# Acid blur from the anticorrelation of opposite line edges

## Data and unknowns

A resist line printed by ArF exposure runs along $y$. Its mean edges lie at $x=\pm w/2$, in a grating of pitch $2w$. In a cross-section at fixed $y$, the left and right edges are displaced by $u_L$ and $u_R$, **both counted positive along $+x$**. The width then fluctuates by $u_R-u_L$ and the centre by $(u_L+u_R)/2$.

The following data are made for the exercise and rounded as measurements are.

| Quantity | Value |
|---|---|
| Mean width $w$ | 40 nm |
| Number of cross-sections $N$ | 250000 |
| Variance of the width, $V_W$ | 3.036 nm² |
| Variance of the centre position, $V_C$ | 0.736 nm² |

Wanted: the acid blur $s$ and the mean areal density $n_0$ of acid-generation events, with their errors.

## Model

1. The events, projected onto the wafer plane, form a Poisson process of density $n(x)=n_0(1-m\cos kx)$, with $k=\pi/w$. The contrast is assumed to be $m$ = 0.2; the inferred values belong to this model.
2. An event at $\mathbf r_i$ adds $g(\mathbf r-\mathbf r_i)$ to a blurred image $h(\mathbf r)$. The kernel is a fixed Gaussian of standard deviation $s$ per axis, $g(\mathbf r)=e^{-r^2/2s^2}/(2\pi s^2)$.
3. The resist dissolves where $h>n_0$. Development adds no noise.
4. The edge displacements are taken to first order in $\delta h=h-\langle h\rangle$ and are treated as jointly Gaussian.
5. The cross-sections are independent, $N$ is large, and errors are propagated to first order.

## Forward problem

**Mean image.** By Campbell's theorem for a Poisson process, the mean is the convolution of $n$ with $g$:

$$\langle h\rangle=n_0\left(1-m\,e^{-k^2s^2/2}\cos kx\right).$$

It crosses the threshold at $x=\pm w/2$ with slopes $\pm G$, where

$$G=n_0\,m\,k\,e^{-k^2s^2/2}.$$

Holding $h=n_0$ on each edge gives

$$u_R=-\frac{\delta h_R}{G},\qquad u_L=+\frac{\delta h_L}{G}.$$

An extra event raises $h$ at both edges and so moves them in opposite directions, each toward the centre.

**Covariance.** The same theorem gives

$$\operatorname{Cov}[h(\mathbf r),h(\mathbf r')]=\int n(\boldsymbol\rho)\,g(\mathbf r-\boldsymbol\rho)\,g(\mathbf r'-\boldsymbol\rho)\,d^2\rho .$$

Complete the square about the midpoint $\mathbf R=(\mathbf r+\mathbf r')/2$:

$$g(\mathbf r-\boldsymbol\rho)\,g(\mathbf r'-\boldsymbol\rho)=\frac{e^{-|\mathbf r-\mathbf r'|^2/4s^2}}{4\pi s^2}\cdot\frac{e^{-|\boldsymbol\rho-\mathbf R|^2/s^2}}{\pi s^2}.$$

The last factor is a normalised Gaussian of variance $s^2/2$ per axis. It averages $n$ around the midpoint, whose $x$ coordinate is $X$:

$$\operatorname{Cov}=\tilde n(X)\,\frac{e^{-|\mathbf r-\mathbf r'|^2/4s^2}}{4\pi s^2},\qquad \tilde n(X)=n_0\left(1-m\,e^{-k^2s^2/4}\cos kX\right).$$

**One edge.** Put $\mathbf r=\mathbf r'$ on an edge, where $\tilde n=n_0$. Both edges have the variance

$$\sigma_x^2=\frac{n_0}{4\pi s^2G^2}=\frac{e^{k^2s^2}}{4\pi n_0m^2k^2s^2}.\tag{1}$$

**Two edges.** Now the separation is $w$ and $X=0$. The opposite slopes supply a minus sign to the correlation coefficient:

$$c=\frac{\langle u_Lu_R\rangle}{\sigma_x^2}=-f\,e^{-w^2/4s^2},\qquad f=\frac{\tilde n(0)}{\tilde n(w/2)}=1-m\,e^{-k^2s^2/4}.\tag{2}$$

The variances of width and centre follow:

$$V_W=2\sigma_x^2(1-c),\qquad 4V_C=2\sigma_x^2(1+c).\tag{3}$$

**Locally uniform density.** If $n$ is taken as constant in the covariance integral, while the slopes $\pm G$ are kept, then $f=1$ and

$$\boxed{c=-e^{-w^2/4s^2},\qquad V_W=2\sigma_x^2\left(1+e^{-w^2/4s^2}\right).}\tag{4}$$

This is the limit of (2) for small $m$. Density and slope cancel from $c$, which then depends on $w/s$ alone.

## Inversion

**Step 1: edge statistics.** Write $q=-c$. The sum and the difference of the two relations (3) give

$$\sigma_x^2=\frac{V_W+4V_C}{4},\qquad q=\frac{V_W-4V_C}{V_W+4V_C}.\tag{5}$$

The data yield $\sigma_x$ = 1.22 nm and $q$ = 0.0154. The width variance exceeds the value $2\sigma_x^2$ for independent edges by 1.54 %.

**Step 2: blur for uniform density.** With $L=w^2/4s^2$, equation (4) reads $L=-\ln q$. The resulting estimate is

$$s_0=\frac{w}{2\sqrt{-\ln q}}.$$

Here $L$ = 4.17 and $s_0$ = 9.79 nm.

**Step 3: blur at the assumed contrast.** In (2), both $f$ and the exponential increase with $s$, and their product runs from 0 to 1. Each $q$ between 0 and 1 therefore fixes one $s$; a value $q\le 0$ has no solution. The root is $s$ = 10.02 nm, with $f$ = 0.829. It exceeds $s_0$ because the line centre receives fewer events than the edges, so the same correlation needs more kernel overlap.

**Step 4: density.** Solving (1) for $n_0$ with this $s$ gives $n_0$ = 3.99 nm⁻².

## Sampling errors

Let $\delta$ denote a deviation and $\Delta$ a standard error.

Width and centre have the covariance $(\langle u_R^2\rangle-\langle u_L^2\rangle)/2=0$. Being jointly Gaussian, they are independent. The relative errors $a=\delta V_W/V_W$ and $b=\delta V_C/V_C$ are therefore independent too. Each has the variance $2/N$ of a large Gaussian sample, a standard error of 0.28 %.

Differentiate (5):

$$\delta q=\tfrac12(1-q^2)(a-b),\qquad \delta\ln\sigma_x^2=\tfrac12\left[(1+q)a+(1-q)b\right].$$

Squaring and averaging gives

$$\Delta q=\frac{1-q^2}{\sqrt N},\qquad \operatorname{Var}(\ln\sigma_x^2)=\frac{1+q^2}{N},\qquad \operatorname{Cov}(q,\ln\sigma_x^2)=\frac{q(1-q^2)}{N}.$$

Thus $\Delta q$ = 0.0020. The anticorrelation lies 7.7 standard errors from zero and has a relative error of 13 %.

**Blur.** The logarithmic derivative of (2) is

$$\Lambda=\frac{d\ln q}{d\ln s}=\frac{w^2}{2s^2}+\frac{k^2s^2}{2}\,\frac{1-f}{f},$$

so that

$$\frac{\Delta s}{s}=\frac{1-q^2}{q\Lambda\sqrt N}.\tag{6}$$

The relative error of $q$ is divided by $\Lambda$ = 8.04, leaving 1.6 % in $s$.

**Density.** Equation (1) gives $\delta\ln n_0=\beta\,\delta\ln s-\delta\ln\sigma_x^2$, where $\beta=2(k^2s^2-1)$ = −0.762. Insert $\delta\ln s=\delta q/(q\Lambda)$ and keep the covariance:

$$\left(\frac{\Delta n_0}{n_0}\right)^2=\frac1N\left[\frac{\beta^2(1-q^2)^2}{q^2\Lambda^2}-\frac{2\beta(1-q^2)}{\Lambda}+1+q^2\right].$$

**Result**, with sampling errors at the assumed contrast:

- $s$ = (10.02 ± 0.16) nm,
- $n_0$ = (3.99 ± 0.05) nm⁻².

The uniform-density estimate $s_0$ lies 1.4 standard errors below this $s$.

The blur $s$ is varied in the figure at fixed $w$ = 40 nm, giving the anticorrelation $q$ from (2) with $m$ = 0.2 and from (4) for uniform density. The curves cross the measured $q$ at $s$ = 10.02 nm and $s_0$ = 9.79 nm, respectively. Both rise steeply, so the interval $q\pm\Delta q$, with its relative error of 13 %, corresponds to only about ±0.16 nm in $s$.

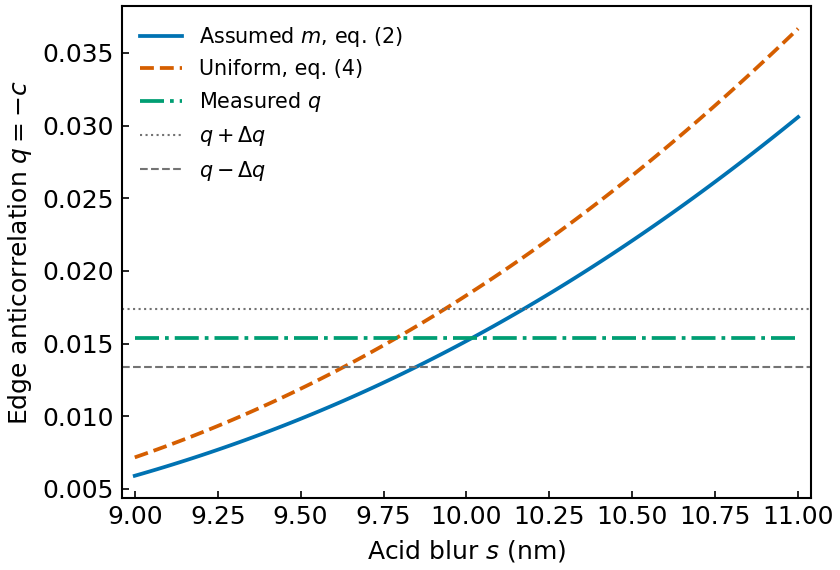

**Dependence on width.** For uniform density, $q=e^{-L}$ and $\Lambda=2L$. Equation (6) becomes

$$\frac{\Delta s}{s}=\frac{\sinh L}{L\sqrt N},$$

which increases with $L$. At the inferred blur, this formula requires $N$ = 4.6 × 10⁵ for a relative error of 1 % on the 40 nm line. A line of 60 nm requires $N$ = 1.9 × 10⁹.

## Systematic errors

**Wrong contrast.** Hold the data fixed and vary $m$ in (1) and (2), using $\partial\ln f/\partial\ln m=-(1-f)/f$:

$$\frac{d\ln s}{d\ln m}=\frac{1-f}{f\Lambda},\qquad \frac{d\ln n_0}{d\ln m}=-2+\beta\,\frac{1-f}{f\Lambda}.$$

The values are 0.0257 and −2.02. In relative terms, the density is 79 times as sensitive to the assumed contrast as the blur.

**Reading errors.** Let each edge reading carry its own independent error of variance $\nu^2$. Let both readings also share a displacement of variance $\tau^2$. Take these errors as independent of the roughness and of each other.

The separate errors add $2\nu^2$ to both $V_W$ and $4V_C$. The shared displacement adds $4\tau^2$ to $4V_C$ and cancels from the width. If $q$ and $\sigma_x^2$ are the apparent values from (5), the line's own value is

$$q'=\frac{q\,\sigma_x^2+\tau^2}{\sigma_x^2-\nu^2-\tau^2}.$$

Repeating step 3 with $q'$, for two assumed error levels, gives:

| Error assumed present in the data | $q'$ | $s$ (nm) |
|---|---|---|
| None | 0.0154 | 10.02 |
| Separate, $\nu$ = 0.5 nm | 0.0185 | 10.25 |
| Shared, $\tau$ = 0.1 nm | 0.0222 | 10.51 |

The shared error has the smaller amplitude yet shifts $s$ further: $\tau^2$ competes with the covariance $q\sigma_x^2$, whereas $\nu^2$ competes with the whole variance $\sigma_x^2$. Neither shift decreases with $N$.

For a line whose own statistics are those of step 1, a shared displacement of $\tau=\sigma_x\sqrt q$ = 0.15 nm cancels the anticorrelation. A larger one makes the apparent $c$ positive, and (2) then has no solution for the uncorrected data.